Pump-down of a chamber with a Langmuir wall: water on heated glass

Water vapour is pumped from a glass chamber whose wall releases adsorbed water as the pressure falls. The aim is the pressure p as a function of time t. At each line marked PREDICT, cover what follows and write down your answer first.

1. Premises and conventions

p is the partial pressure of water, T the absolute temperature, k the Boltzmann constant and ln the natural logarithm. The chamber has volume V and adsorbing wall area A.

(a) The vapour is an ideal gas of uniform pressure. Vapour and wall share one constant temperature T.

(b) The pump removes a constant volume S of vapour per unit time, measured at chamber pressure and temperature, and returns nothing. There is no leak and no other source of water.

(c) The wall has N_m identical sites per unit area. Each holds at most one molecule, and the molecules on the wall do not interact.

(d) Exchange between wall and vapour is so fast that the wall stays in equilibrium with the momentary pressure.

Let θ be the fraction of filled sites. Adsorption per site runs at the rate a p (1 − θ) and desorption at the rate d θ, where a and d depend on T alone. By (d) the two rates are equal. With b = a/d and x = b p this gives

θ = x/(1 + x), and N = N_m x/(1 + x) molecules per unit area.

Since T is constant, b is constant too.

2. The balance of molecules

The vapour holds pV/(kT) molecules and the wall holds A N. The pump removes Sp/(kT) molecules per unit time. Conservation of molecules therefore reads

(V/kT) dp/dt + A dN/dt = −S p/(kT).

PREDICT: How does dN/dt depend on x and dx/dt?

The quotient rule gives d[x/(1 + x)]/dx = 1/(1 + x)², so dN/dt = N_m (dx/dt)/(1 + x)². Insert this and p = x/b, then multiply by b kT/S:

[V/S + τ/(1 + x)²] dx/dt = −x, with τ = A N_m b kT/S.

The bracket is positive, so x falls throughout. The first term in the bracket is storage in the gas, the second is storage on the wall. Their ratio is

ρ(x) = V(1 + x)²/(A N_m b kT).

It is largest at the start, where x = x₀ = b p₀. The last premise is therefore

(e) ρ(x₀) ≪ 1: gas storage is neglected against wall storage.

What remains is

dx/dt = −x(1 + x)²/τ.

3. Integration

Separating the variables and integrating from x₀ at time 0 to x at time t gives

t = τ ∫ dx′/[x′(1 + x′)²], taken from x to x₀.

The minus sign has been used to exchange the limits.

PREDICT: Which three simple fractions add up to the integrand?

1/[x(1 + x)²] = 1/x − 1/(1 + x) − 1/(1 + x)².

To check, put the right side over the common denominator. The numerator is (1 + x)² − x(1 + x) − x = 1. Term by term, an antiderivative is

F(x) = ln[x/(1 + x)] + 1/(1 + x).

The pump-down solution is therefore

t = (A N_m b kT/S) [F(x₀) − F(x)].

The neglected storage can be restored without new work. Keeping V/S in the bracket adds (V/S) ln(x₀/x) to t. Its integrand, V/(Sx), equals ρ(x) times the wall integrand τ/[x(1 + x)²]. Because ρ(x) ≤ ρ(x₀), the added time is at most ρ(x₀) times the wall time.

4. Solving for the pressure

Since 1/(1 + x) = 1 − θ, the function F becomes ln θ + 1 − θ. The solution then reads

ln θ − θ = F(x₀) − 1 − t/τ.

Take the exponential and change the sign of both sides:

(−θ) exp(−θ) = −exp[F(x₀) − 1 − t/τ].

The Lambert function W is defined by W(z) exp[W(z)] = z, so −θ is a value of W.

PREDICT: For −1/e < z < 0 there are two real values of W, one above −1 and one below. Which one describes the wall?

F rises with x and tends to 0 as x → ∞, so F(x₀) < 0 and the argument does lie between −1/e and 0. Because θ < 1, the value −θ lies above −1. This selects the principal branch W₀:

θ(t) = −W₀(−exp[F(x₀) − 1 − t/τ]), and p(t) = θ/[b(1 − θ)].

5. A nearly full wall

Let u = 1/(1 + x) be the fraction of empty sites. Then F = ln(1 − u) + u.

PREDICT: What is the leading term of F for small u?

The series ln(1 − u) = −u − u²/2 − … cancels the term +u. What is left begins with −u²/2. For x ≫ 1, u ≈ 1/x, so F ≈ −1/(2x²). While both x₀ and x are large,

t/τ ≈ 1/(2x²) − 1/(2x₀²), hence x ≈ x₀/√(1 + 2x₀² t/τ).

For t ≪ τ/(2x₀²) the pressure stays close to p₀. In the later interval τ/(2x₀²) ≪ t ≪ τ/2, the 1 under the root can be dropped while x is still large:

p ≈ (1/b) √[τ/(2t)] = √[A N_m kT/(2 b S t)].

This is the t^(−1/2) law. It follows a short initial plateau and no longer contains the starting pressure.

6. A nearly empty wall

PREDICT: What replaces the power law when x ≪ 1?

As x → 0, −ln(1 + x) + 1/(1 + x) tends to 1, so F(x) − ln x → 1. The solution becomes ln x ≈ F(x₀) − 1 − t/τ, or

p ≈ (1/b) exp[F(x₀) − 1] exp(−t/τ).

The fall is now exponential with time constant τ. One further decade of pressure takes τ ln 10.

7. Numerical illustration: water on heated glass

Consider a model glass chamber held at 400 K, with V = 0.01 m³, A = 1 m² (roughness included) and S = 0.01 m³/s. The starting pressure of water is 0.01 Pa. Two wall parameters are assumed: N_m = 10¹⁹ m⁻² and b = 2000 Pa⁻¹. The results belong to this model.

The starting value is x₀ = b p₀ = 20, which means a filled fraction of 0.952. The storage ratio is ρ(x₀) = 0.0399, and the time constant is τ = 1.10 × 10⁴ s.

PREDICT: The pressure is to fall by three decades. Which decade takes longest?

The times counted from the start are:

down to 0.00100 Pa (x = 2): t = 784 s
down to 1.00 × 10⁻⁴ Pa (x = 0.200): t = 1.06 × 10⁴ s
down to 1.00 × 10⁻⁵ Pa (x = 0.0200): t = 3.26 × 10⁴ s

The separate decades take 784 s, 9790 s and 2.20 × 10⁴ s. The third is the longest, and it is still shorter than the exponential limit τ ln 10 = 2.54 × 10⁴ s. The reason is the factor 1/(1 + x)² in the integrand: a small relative fall in pressure, −dx/x, takes the time τ(−dx/x)/(1 + x)². For the same relative fall this time grows as x falls, and it tends to τ(−dx/x) as the wall empties.

The pressure p is plotted against the time t on logarithmic axes, with gas storage neglected and T = 400 K, A = 1 m², S = 0.01 m³/s, p₀ = 0.01 Pa, N_m = 10¹⁹ m⁻² and b = 2000 Pa⁻¹ held fixed. The full solution leaves its initial plateau, runs for a while just below the t^(−1/2) law, and then bends down to merge with the exponential limit.

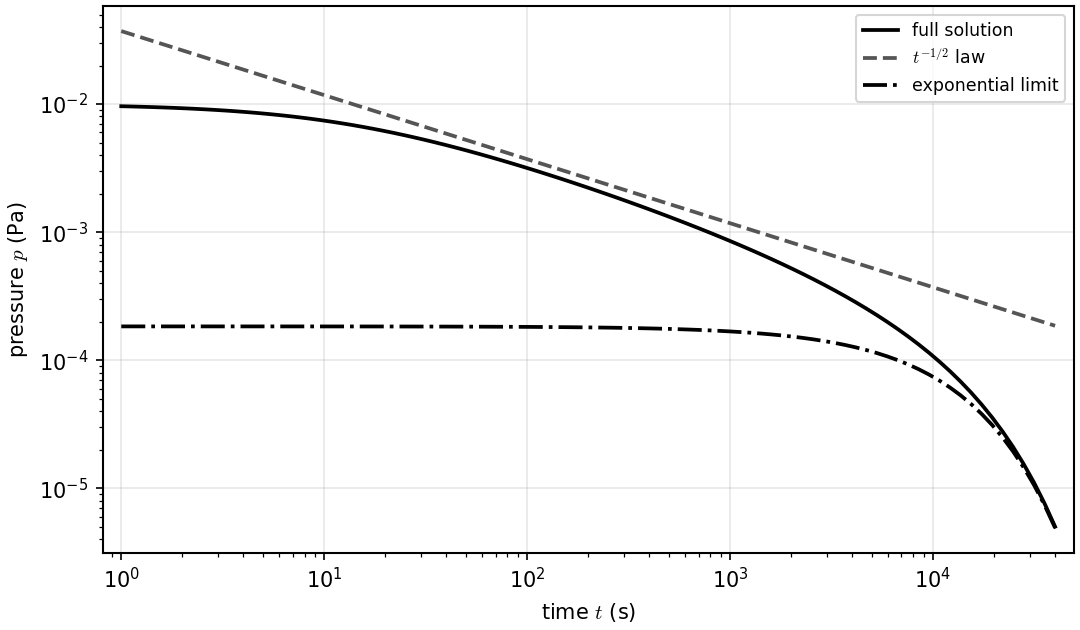

Restoring gas storage adds (V/S) ln(x₀/x) = 6.91 s to the total of 3.26 × 10⁴ s. At the end the filled fraction of the wall is 0.0196.